# Reading a contour map through its tangents

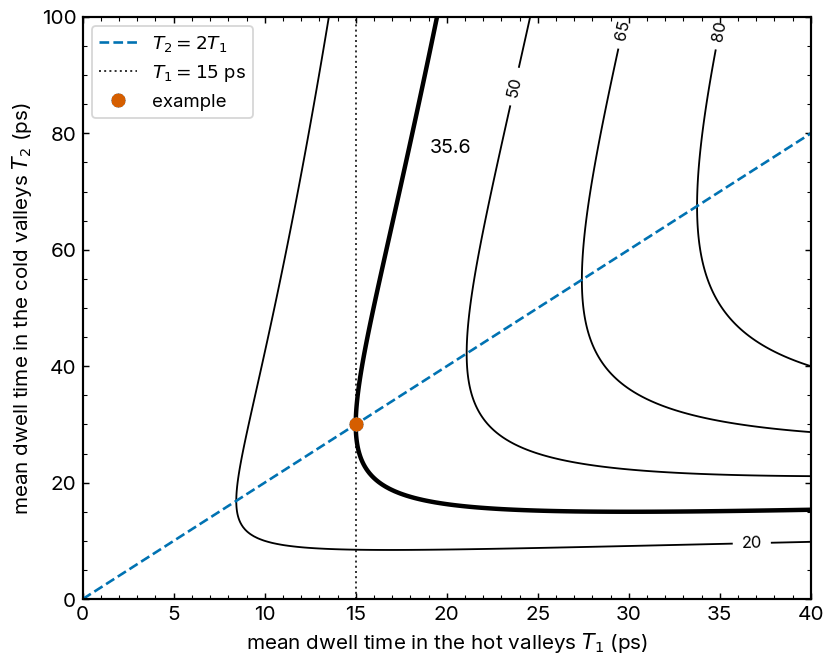

Each black contour joins pairs of mean dwell times that give the same intervalley diffusion coefficient $D$, labelled in cm²/s. The model has electrons switching without memory between hot valleys (drift velocity $8\times10^6$ cm/s) and cold valleys ($4\times10^6$ cm/s), rough values for silicon at 77 K and 1 kV/cm. Diffusion within the valleys is left out.

**1. Find the vertical tangents.** Where a contour runs vertically, a small change in $T_2$ leaves $D$ unchanged. The blue dashed line passes through all these points.

**2. Decide between maximum and minimum.** Follow the dotted line up and down from the orange point. The bold contour bends away to the right, towards larger $D$, so the dotted line enters lower ground both ways. The point is a maximum in $T_2$.

**3. Ask why it exists.** With $\Delta$ the velocity difference and $p_1, p_2$ the hot and cold populations,

$$D=p_1p_2\,\Delta^2\tau,\qquad \tau=\frac{T_1T_2}{T_1+T_2}.$$

At fixed $T_1$, $D$ vanishes at both extremes of $T_2$, because nearly all electrons then share one velocity. The maximum lies beyond equal populations: there $p_1p_2$ peaks, but the velocity memory $\tau$ is still growing.

**4. Use the scaling.** Multiplying both dwell times by a factor multiplies $D$ by the same factor. Check this where the blue line meets contour 80: its $T_1$, divided by that of the orange point, should give $80/35.6\approx2.25$.

This fixes the sensitivities too. The logarithmic derivatives of $D$ with respect to $T_1$ and $T_2$ must sum to 1. On the blue line the second is zero, so the first is exactly 1: protection against errors in $T_2$ leaves a 1% error in $T_1$ as a 1% error in $D$.

**5. Find the horizontal tangent.** At the lowest point of the bold contour the roles are exchanged, and $D$ is stable against $T_1$. Read its coordinates and compare them with those of the orange point.